# Pressure law of equilibrium etch selectivity

Two elemental solids A and B share one etchant gas X₂ and leave as gaseous AXₙ and BXₘ. At equilibrium the ratio of the product pressures is a power of the X₂ pressure, with exponent $(n-m)/2$. This page derives the law, finds its natural scales, and applies it to a model pair with the stoichiometry of tungsten (WF₆) and titanium (TiF₄).

## Premises and law

Both solids are pure and present, so their activities are 1. The gas is ideal and contains X₂, AXₙ and BXₘ as its species. The reactions, written per mole of solid, are

$$
\mathrm{A(s)}+\tfrac n2\,\mathrm{X_2}\rightleftharpoons \mathrm{AX}_n,\qquad
\mathrm{B(s)}+\tfrac m2\,\mathrm{X_2}\rightleftharpoons \mathrm{BX}_m .
$$

Let $p^\circ$ be the standard pressure, $p$ the equilibrium partial pressure of X₂, and $x=p/p^\circ$. Setting each reaction Gibbs energy to zero gives

$$
\frac{p_A}{p^\circ}=K_A x^{n/2},\qquad \frac{p_B}{p^\circ}=K_B x^{m/2},\qquad
\ln K_i=-\frac{\Delta H_i}{RT}+\frac{\Delta S_i}{R}.
$$

Here $p_A$ and $p_B$ are the product pressures. We take $\Delta H_i$ and $\Delta S_i$ as independent of temperature. The selectivity $\sigma$ is the quotient:

$$
\boxed{\;\sigma\equiv\frac{p_A}{p_B}=\frac{K_A}{K_B}\,x^{\nu},\qquad \nu=\frac{n-m}{2}\;}
$$

At fixed temperature $d\ln\sigma/d\ln p=\nu$. The selectivity is therefore independent of etchant pressure if and only if $n=m$; its value is then $K_A/K_B$.

## Dimensional analysis

The law contains the dimensionless groups $x$, $\nu$, $K_A$ and $K_B$. The standard pressure is a convention and must drop out. At fixed physical pressures, $K_A\propto (p^\circ)^{n/2-1}$ and $K_B\propto (p^\circ)^{m/2-1}$, so $K_A/K_B\propto (p^\circ)^{\nu}$. For $n\ne m$ the combination

$$
p^*=p^\circ\left(\frac{K_B}{K_A}\right)^{1/\nu},\qquad \sigma=\left(\frac{p}{p^*}\right)^{\nu}
$$

is free of the convention. The pressure $p^*$ is the crossover at which both products have equal pressure.

Each product molecule carries one metal atom, so the fraction of metal atoms in the gas that come from A is $\varphi=\sigma/(1+\sigma)$. Its two regimes are

$$
\varphi=\sigma-\sigma^2+\dots\quad(\sigma\ll1),\qquad
\varphi=1-\frac1\sigma+\dots\quad(\sigma\gg1).
$$

For $n>m$, low etchant pressure gives a gas rich in B and high etchant pressure a gas rich in A.

## Temperature at fixed etchant pressure

Write $\delta H=\Delta H_A-\Delta H_B$ and $\delta S=\Delta S_A-\Delta S_B$. Setting $\ln\sigma=0$ gives the crossover temperature

$$
T_\times=\frac{\delta H}{\delta S+\nu R\ln x},
$$

provided that the right side is positive. With it,

$$
\ln\sigma=-\frac{\delta H}{RT}\left(1-\frac{T}{T_\times}\right).
$$

Three regimes follow:

- **Low temperature, $T\ll T_\times$.** The leading term is $-\delta H/(RT)$, and its relative correction is $-T/T_\times$.
- **Near the crossover, $T=T_\times(1+\epsilon)$.** Here $\ln\sigma=\dfrac{\delta H}{RT_\times}\,(\epsilon-\epsilon^2+\dots)$.
- **High temperature, $RT\gg|\delta H|$.** Here $\sigma=e^{\delta S/R}x^\nu\left(1-\dfrac{\delta H}{RT}+\dots\right)$. This is the formal limit of the expression with constant $\Delta H_i$ and $\Delta S_i$.

## Supplied pressure is a different variable

The pressure $p$ in the law is what remains after reaction. Consider a closed vessel of fixed gas volume and temperature, filled with X₂ at pressure $P_0$ before any reaction, with both solids in excess. From here on $n=6$ and $m=4$, so $\nu=1$. Each AX₆ binds three X₂ and each BX₄ binds two:

$$
P_0=p+2p_B+3p_A .
$$

Divide by $p^*=p^\circ K_B/K_A$ and use $p/p^*=\sigma$:

$$
Y\equiv\frac{P_0}{p^*}=\sigma+\kappa\,(2\sigma^2+3\sigma^3),\qquad \kappa=\frac{K_B^2}{K_A}.
$$

The number $\kappa$ is also independent of $p^\circ$. The right side rises monotonically with $\sigma$, so each supply has one selectivity.

**Small supply.** For $Y\to0$ the etchant stays mostly unreacted. Inserting $\sigma\approx Y$ into the quadratic term gives

$$
\sigma=Y(1-2\kappa Y+\dots).
$$

**Intermediate supply.** If BX₄ holds most of the etchant, the leading balance is $Y=2\kappa\sigma_0^2$, so $\sigma_0=\sqrt{Y/(2\kappa)}$. Put $\sigma=\sigma_0+\delta$ and keep first-order terms: $4\kappa\sigma_0\delta=-\sigma_0-3\kappa\sigma_0^3$. Hence

$$
\sigma=\sigma_0-\frac1{4\kappa}-\frac34\sigma_0^2+\dots,\qquad \frac1\kappa\ll\sigma_0\ll1 .
$$

**Large supply.** If AX₆ holds most of the etchant, $\sigma_1=(Y/3\kappa)^{1/3}$. The quadratic term shifts this by $\delta$ with $9\kappa\sigma_1^2\delta=-2\kappa\sigma_1^2$, so

$$
\sigma=\sigma_1-\frac29+\dots\qquad(Y\to\infty\text{ at fixed }\kappa).
$$

**Crossovers.** Equating neighbouring leading forms gives

$$
Y_a=\frac1{2\kappa},\qquad Y_b=\frac{8\kappa}{9}.
$$

The quadratic term is the largest of the three when $1/(2\kappa)<\sigma<2/3$, which requires $\kappa>3/4$. For $\kappa<3/4$ this window is absent, and the linear and cubic terms exchange dominance at $\sigma=1/\sqrt{3\kappa}$.

A test system with assumed $\kappa$ = 10⁴ shows the three regimes. The last column is the numerical root of the full balance.

| Assumed $Y$ | Leading form | With correction | Root for $\sigma$ |
|---|---|---|---|
| 10⁻⁶ | 1.000 × 10⁻⁶ | 9.800 × 10⁻⁷ | 9.808 × 10⁻⁷ |
| 2 | 0.01000 | 0.009900 | 0.009902 |
| 3 × 10⁷ | 10.00 | 9.778 | 9.783 |

In each row the correction moves the leading form closer to the root.

For $\kappa\gg1$, as in this test system, the leading exponent of $\sigma$ in the *supplied* pressure is 1, then 1/2, then 1/3, although its exponent in the *equilibrium* pressure stays 1.

How does the exponent pass from one regime to the next as the supply grows? The plot shows the local exponent $d\ln\sigma/d\ln Y$ of the full balance against $Y$ at fixed $\kappa$ = 10⁴. It falls from 1 to a plateau at 1/2 and then towards 1/3, with smooth transitions around the crossovers $Y_a$ and $Y_b$.

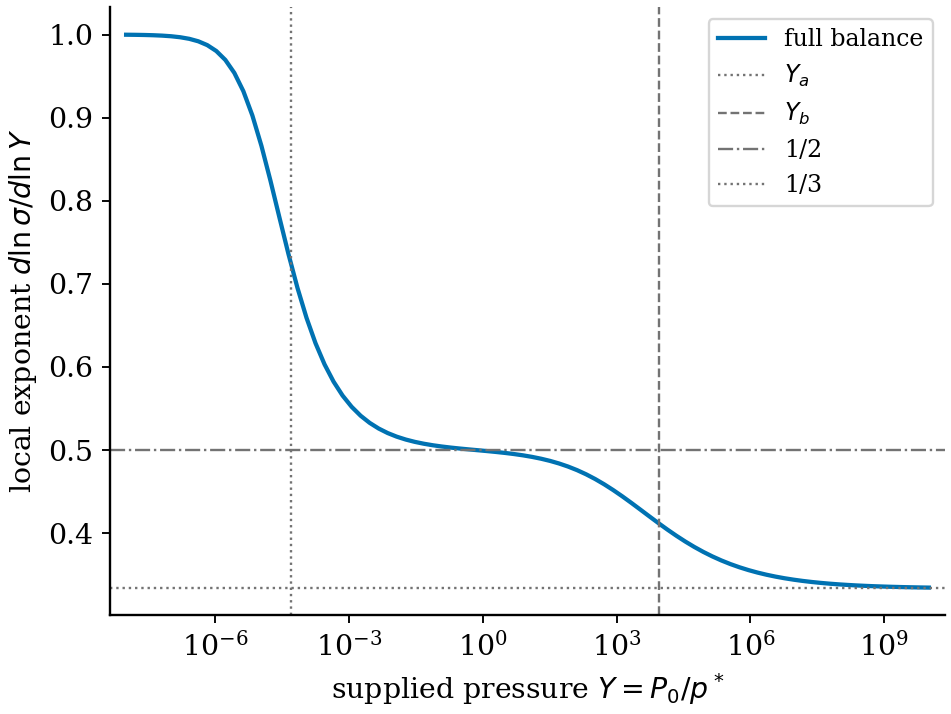

## Selectivity at fixed product pressure

Eliminating $x$ from the two equilibrium conditions gives, for $n=6$ and $m=4$,

$$
\sigma=\sqrt{\frac{p_B}{p_c}},\qquad
p_c=p^\circ\frac{K_B^3}{K_A^2}=\kappa p^* .
$$

The pressure $p_c$ is the common pressure of both products at $\sigma=1$. With $H_c=3\Delta H_B-2\Delta H_A$ and $S_c=3\Delta S_B-2\Delta S_A$,

$$
\ln\sigma=\frac12\ln\frac{p_B}{p^\circ}+\frac{H_c}{2RT}-\frac{S_c}{2R}.
$$

The term $H_c/(2RT)$ dominates at low temperature. For $RT\gg|H_c|$ the formal limit with its first correction is

$$
\sigma=\sqrt{\frac{p_B}{p^\circ}}\;e^{-S_c/(2R)}\left(1+\frac{H_c}{2RT}+\dots\right).
$$

The temperature slopes under the two constraints are

$$
\left(\frac{\partial\ln\sigma}{\partial T}\right)_{p}=\frac{\delta H}{RT^2},\qquad
\left(\frac{\partial\ln\sigma}{\partial T}\right)_{p_B}=-\frac{H_c}{2RT^2}.
$$

They have opposite signs when $\delta H$ and $H_c$ have the same sign. A statement that heating raises or lowers selectivity therefore needs the constraint named.

## Numbers for the tungsten–titanium model

A stands for tungsten with WF₆, and B for titanium with TiF₄. The reaction data are assumed, so the results belong to this model pair. The standard pressure is 10⁵ Pa.

| Assumed quantity | A, hexafluoride | B, tetrafluoride |
|---|---|---|
| $\Delta H_i$ (kJ/mol) | −1720 | −1550 |
| $\Delta S_i$ (J/(mol K)) | −300 | −120 |

These give $\delta H$ = −170 kJ/mol and $H_c$ = −1210 kJ/mol. Both are negative: heating lowers $\sigma$ at fixed F₂ pressure and raises it at fixed TiF₄ pressure.

The closed vessel receives $P_0$ = 100 Pa of F₂, stated at the vessel temperature.

| Quantity | 600 K | 900 K |
|---|---|---|
| $p^*$ (Pa) | 0.400 | 3.43 × 10⁴ |
| $\kappa$ | 1.87 × 10¹²³ | 1.68 × 10⁸³ |
| Lower supply crossover $Y_ap^*$ (Pa) | 1.07 × 10⁻¹²⁴ | 1.02 × 10⁻⁷⁹ |
| Upper supply crossover $Y_bp^*$ (Pa) | 6.65 × 10¹²² | 5.13 × 10⁸⁷ |
| $\sigma=p_{\mathrm{WF_6}}/p_{\mathrm{TiF_4}}$ | 2.59 × 10⁻⁶¹ | 9.31 × 10⁻⁴⁴ |
| Remaining F₂, $p=\sigma p^*$ (Pa) | 1.04 × 10⁻⁶¹ | 3.20 × 10⁻³⁹ |

At both temperatures the supply lies between the two crossovers. TiF₄ then binds nearly all the fluorine, its pressure is $P_0/2$ to leading order, and $\sigma=\sqrt{P_0/(2p_c)}$. Quadrupling the supply doubles $\sigma$ within this regime.

At 600 K the remaining F₂ pressure corresponds to a mean of 1.25 × 10⁻⁴¹ molecules in 1 m³. This is below one, so $p$ serves here as a measure of the fluorine chemical potential, $\mu=\mu^\circ+RT\ln(p/p^\circ)$.

Inserting the supplied pressure for $p$ in the selectivity law would give $\sigma$ = 250 at 600 K. That value exceeds 1, whereas the balanced equilibrium value is below 1. The error reverses the predicted preference.

### Can the model cross to tungsten preference?

At a fixed equilibrium F₂ pressure of 100 Pa, the formula gives $T_\times$ = 716 K. The product pressures at that point are both $p_c$ = 6.45 × 10¹⁰⁵ Pa. The ideal-gas volume $k_BT_\times/p_c$ is 1.53 × 10⁻¹²⁶ m³, less than the cube of the Bohr radius, 1.48 × 10⁻³¹ m³. This crossing is an extrapolation beyond an ideal molecular gas.

The signs of the model parameters give a stronger bound. Since $H_c<0$ and $S_c$ = 240 J/(mol K) is positive,

$$
\frac{p_c}{p^\circ}=\exp\left(-\frac{H_c}{RT}+\frac{S_c}{R}\right)>1
$$

at every positive temperature. Hence $\sigma<1$ whenever $p_{\mathrm{TiF_4}}\le p^\circ$. Under the stated premises, the model's equilibrium gas at such pressures contains more titanium than tungsten, whatever the temperature.